# False heating of a band-edge thermometer under a narrow-gap film

I read the temperature of a wafer from the photon energy at which its transmission cuts off. A film with a narrower gap darkens the same light path, and I want the error this puts into the reading and the film thickness at which the reading ceases to exist.

Conventions for all problems:

- Light crosses wafer and film once, at normal incidence. Optical depth is $\tau=-\ln(I/I_0)$, with reflection losses already divided out, so the depths of wafer and film add.
- The wafer has thickness $D$ and gap $E_g(T)$. For $E\le E_g$ its absorption coefficient is $A\,e^{(E-E_g)/E_0}$, with $E_0>0$.
- $A$ and $E_0$ are constant over the temperatures compared, and $E_g$ falls linearly there: $dE_g/dT=-b$, with $b>0$.
- The edge $E^*$ is the energy at which the total depth equals a fixed number $C$, with $0<C<AD$.
- The film has thickness $d$ and absorption coefficient $a$, independent of temperature. I write $t=ad$ for its depth.

## Problem 1: The bare wafer

**Find the edge energy without a film and its temperature slope.**

**Solution.** The criterion reads

$$AD\,e^{(E-E_g)/E_0}=C .$$

The left side increases strictly with $E$, so there is one root below the gap:

$$E_b(T)=E_g(T)-E_0\ln\frac{AD}{C}.$$

Since $C<AD$, the logarithm is positive and the root lies below $E_g$, where the exponential law was assumed. The logarithm does not depend on temperature, hence

$$\frac{dE_b}{dT}=-b .$$

This line is the calibration of the thermometer: a lower edge energy is read as a higher temperature.

## Problem 2: A flat film in the path

**Let the film depth $t$ be independent of energy. Find the edge shift and the condition for an edge to exist. Then restrict the search to energies from $E_b-W$ up to $E_g$, with $W>0$.**

**Solution.** The criterion is now

$$AD\,e^{(E-E_g)/E_0}+t=C .$$

The film uses up part of the depth $C$, and the wafer has to supply the remainder $C-t$. For $0\le t<C$ I take the logarithm and subtract $E_b$:

$$\boxed{\;\Delta E=E^*-E_b=E_0\ln\!\left(1-\frac{t}{C}\right)\;}$$

The shift is negative for every $t>0$. The gap of the wafer has not moved. The edge has slid down the exponential tail to an energy where the wafer absorbs less.

If $t\ge C$, the film alone supplies at least the full depth. The wafer adds a positive amount, so the sum exceeds $C$ at every energy and the criterion has no solution. The failure thickness is

$$d_c=\frac{C}{a}.$$

A finite search window fails earlier. At its lower end the wafer depth is $C e^{-W/E_0}$. The total depth increases with energy and exceeds $C$ at $E_g$, so a root lies in the window exactly when the total at the lower end does not exceed $C$:

$$d\le d_W=\frac{C}{a}\left(1-e^{-W/E_0}\right).$$

As $W/E_0$ grows, $d_W$ approaches $d_c$ from below.

## Problem 3: From edge shift to false heating

**(a) The true temperature stays at $T$. What does the thermometer, calibrated on the bare wafer, report? (b) A controller instead holds the reading at a set point $T_s$. What is the true temperature?**

**Solution.** (a) The instrument reports the temperature $T_r$ at which a bare wafer would have the observed edge:

$$E_b(T_r)=E_b(T)+E_0\ln\!\left(1-\frac{t}{C}\right).$$

With the linear calibration, $E_b(T_r)-E_b(T)=-b\,(T_r-T)$. Therefore

$$\boxed{\;\Delta T=T_r-T=-\frac{E_0}{b}\ln\!\left(1-\frac{ad}{C}\right),\qquad 0\le ad<C\;}$$

The logarithm is negative, so $\Delta T$ is positive for $d>0$: the film simulates heating.

(b) The relation $T_r=T+\Delta T$ holds at any true temperature within the linear range, and $\Delta T$ does not contain $T$. Setting $T_r=T_s$ gives

$$T=T_s-\Delta T .$$

The controller turns the false heating into a real cooling of the same size.

## Problem 4: Drift, noise and usable thickness

**Find the drift of the reading per unit film thickness, the response to a small error $\delta\tau$ in the measured depth, and the thickness at which the false heating reaches a tolerance $\Theta$.**

**Solution.** Differentiating the result of Problem 3 at constant $a$,

$$\frac{d\,\Delta T}{dd}=\frac{E_0}{b}\,\frac{a}{C-ad}.$$

At $d=0$ the drift is $E_0a/(bC)$. It increases with thickness and diverges at $d_c$.

An error $\delta\tau$ in the measured depth acts as an additional flat depth. To first order it changes the reading by

$$\delta T_r=\frac{E_0}{b}\,\frac{\delta\tau}{C-ad}.$$

Compared with the bare wafer, the error is amplified by $C/(C-ad)$. The reading thus loses precision through the same denominator that drives its drift.

For the tolerance I set $\Delta T=\Theta$ and solve for $d$:

$$d_\Theta=\frac{C}{a}\left(1-e^{-b\Theta/E_0}\right).$$

This is the window limit of Problem 2 with $W=b\Theta$: a permitted temperature error is a permitted edge shift.

## Problem 5: A film that is only nearly flat

**Let the film absorb more strongly at higher photon energy. With $u=(E-E_b)/E_0$, where $E_b$ is the bare edge at the true temperature $T$, take its depth as $t(1+\kappa u)$, with $\kappa>0$ and $1+\kappa u>0$. Here $t$ is the film depth at $E_b$, and the film's absorption curve stays fixed in energy when $T$ changes slightly. How do the shift, the failure limit and the response to true temperature changes alter?**

**Solution.** At the bare edge the wafer depth is $C$, so at $u$ it is $Ce^u$. The criterion becomes

$$Ce^{u}+t(1+\kappa u)=C,$$

and the false heating is $\Delta T=-E_0u/b$.

*Small slope.* For $t<C$ I start from the flat result $u_0=\ln(1-t/C)$ and put $u=u_0+\delta$. The terms of first order in $\kappa$ are $(C-t)\,\delta+\kappa t u_0=0$, hence

$$u\simeq u_0\left(1-\frac{\kappa t}{C-t}\right).$$

The slope reduces the false heating, because the film becomes more transparent as the edge moves down. The expansion parameter is $\kappa t/(C-t)$, which grows without bound as $t\to C$. Near the failure limit I therefore solve the full equation.

*At the flat limit.* For $t=C$ the criterion reduces to $e^{u}=-\kappa u$. With $w=-u$ this is $we^{w}=1/\kappa$, so

$$u=-W_0(1/\kappa),$$

where $W_0$ is the principal branch of the Lambert function. If $1+\kappa u>0$ there, the sloped film still yields an edge at the thickness where the flat film yields none.

*What that edge measures.* Let the gap change by $\delta E_g$ while the film curve stays fixed. Differentiating the criterion gives

$$Ce^u\,(\delta E^*-\delta E_g)+\kappa t\,\delta E^*=0 ,$$

$$\chi=\frac{\delta E^*}{\delta E_g}=\frac{Ce^u}{Ce^u+\kappa t}.$$

A small true temperature change $\delta T$ alters the reading by $\chi\,\delta T$. For a flat film $\chi=1$ up to the failure limit. For a sloped film $\chi<1$. From the criterion,

$$\frac{du}{dt}=-\frac{1+\kappa u}{Ce^u+\kappa t}<0,$$

so $Ce^u$ falls with thickness while $\kappa t$ rises, and $\chi$ decreases steadily. The abrupt failure is replaced by a gradual loss of response: the edge persists, but it follows the film more and the wafer less.

## Problem 6: A criterion that moves with the film

**During growth I raise the criterion from $C$ to $C+a'd$, where $a'$ is my estimate of the flat film's coefficient $a$. What error remains?**

**Solution.** The wafer now has to supply $C+a'd-ad$. As long as this lies between $0$ and $AD$, the steps of Problems 2 and 3 give

$$\Delta T'=-\frac{E_0}{b}\ln\!\left(1-\frac{(a-a')d}{C}\right).$$

A correct estimate removes the false heating. An estimate that is too small leaves a false heating, and one that is too large produces a false cooling. For $a'=(1-\eta)a$ with $0<\eta<1$, the failure thickness moves from $C/a$ to $C/(\eta a)$.

The cost is light. At the criterion the transmitted fraction is $e^{-(C+a'd)}$ instead of $e^{-C}$.

## Problem 7: Ge on GaAs at 650 K

**A GaAs wafer of thickness 0.045 cm is held at a true temperature of 650 K while Ge grows on it. The edge is taken at $C=$ 2, and the search reaches $W=$ 60 meV below the bare edge. Find the false heating at 200 nm of Ge, the thickness for an error of 10 K, and the failure limit. Then test the flat-film result against a sloped film.**

**Solution.** *Inputs.* The compiled GaAs gap is 1.42 eV at 300 K (Wing 2021). For the rest I use a model with these assumed parameters:

- gap slope $b=$ 0.5 meV/K, applied from 300 K upward;
- tail energy $E_0=$ 12 meV;
- wafer absorption at the gap $A=$ 8000 cm⁻¹;
- film absorption $a=$ 20000 cm⁻¹ at the bare edge.

The numbers below are therefore results of this model.

*Bare edge.* The linear law places the gap at 1.245 eV. With $AD=$ 360, Problem 1 gives $E_b=$ 1.183 eV.

The compiled direct gap of Ge is 0.8 eV at room temperature (Waroquiers 2013). I assume that it is no larger at 650 K. The whole search window then lies above it, so direct transitions in the film are energetically allowed at every energy I use.

*False heating.* At 200 nm the film depth is $t=$ 0.400. The edge shifts by −2.68 meV, and

$$\Delta T=-\frac{E_0}{b}\ln\!\left(1-\frac{ad}{C}\right)$$

equals 5.36 K. The thermometer reports 655.4 K. If a controller held the reading at 650 K instead, the wafer would really be at 644.6 K.

At this thickness the reading drifts by 0.0300 K per nanometre of Ge. An assumed depth error of 0.01 changes it by 0.150 K, and at 800 nm the same error changes it by 0.600 K.

*Limits.* The error reaches 10 K at $d_\Theta=$ 341 nm. The edge leaves the search window at $d_W=$ 993 nm, and the criterion loses its solution altogether at $d_c=$ 1000 nm.

*Sloped film.* I now let the film absorption rise with photon energy at an assumed relative rate of 3 per eV, referred to its value at $E_b$. Then $\kappa=$ 0.0360. Solving the full criterion of Problem 5 gives:

| Ge thickness (nm) | $t$ | $\Delta T$, flat (K) | $\Delta T$, sloped (K) | response $\chi$, sloped |
|---|---|---|---|---|
| 200 | 0.400 | 5.36 | 5.31 | 0.991 |
| 500 | 1 | 16.6 | 16.1 | 0.966 |
| 800 | 1.60 | 38.6 | 34.2 | 0.893 |
| 1000 | 2 | no solution | 58.4 | 0.709 |
| 1200 | 2.40 | no solution | 116 | 0.158 |

All sloped-film edges in the table lie inside the search window. In the last row an edge is still found, but a true change of 1 K moves the reading by 0.158 K. A search that returns a value is therefore no proof that the thermometer works. I check $ad<C$ separately.

The flat-film curve approaches the limit $d_c=$ 1000 nm from below, whereas the sloped-film curve crosses it at a false heating of 58.4 K and keeps rising. Plotted is the Ge thickness at which each false heating is reached, with $C=$ 2, $E_0=$ 12 meV, $b=$ 0.5 meV/K and $a=$ 20000 cm⁻¹ at the bare edge held fixed; the sloped film has $\kappa=$ 0.0360.

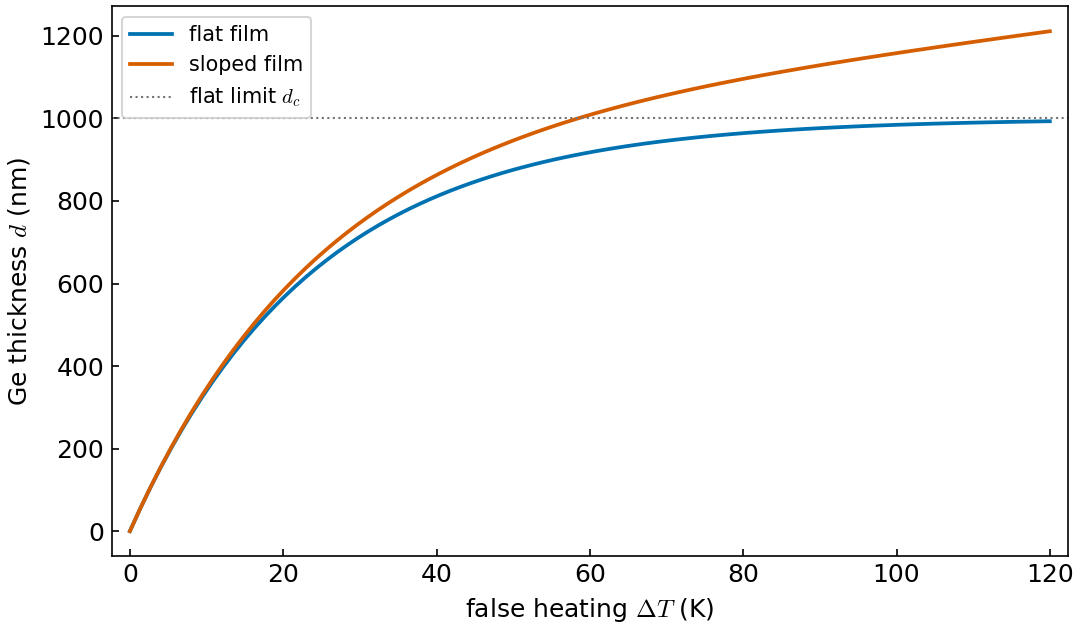

*Moving criterion.* Suppose I correct for the flat film with a coefficient that is too small by an assumed 10 percent. At 200 nm the false heating drops from 5.36 K to 0.485 K, while the transmitted fraction at the criterion drops from 0.135 to 0.0944.

For a flat film and a fixed criterion, the result for this wafer is

$$T_r=T-\frac{E_0}{b}\ln\!\left(1-\frac{ad}{C}\right),\qquad d<\frac{C}{a},$$

with the failure thickness at 1000 nm of Ge in the model.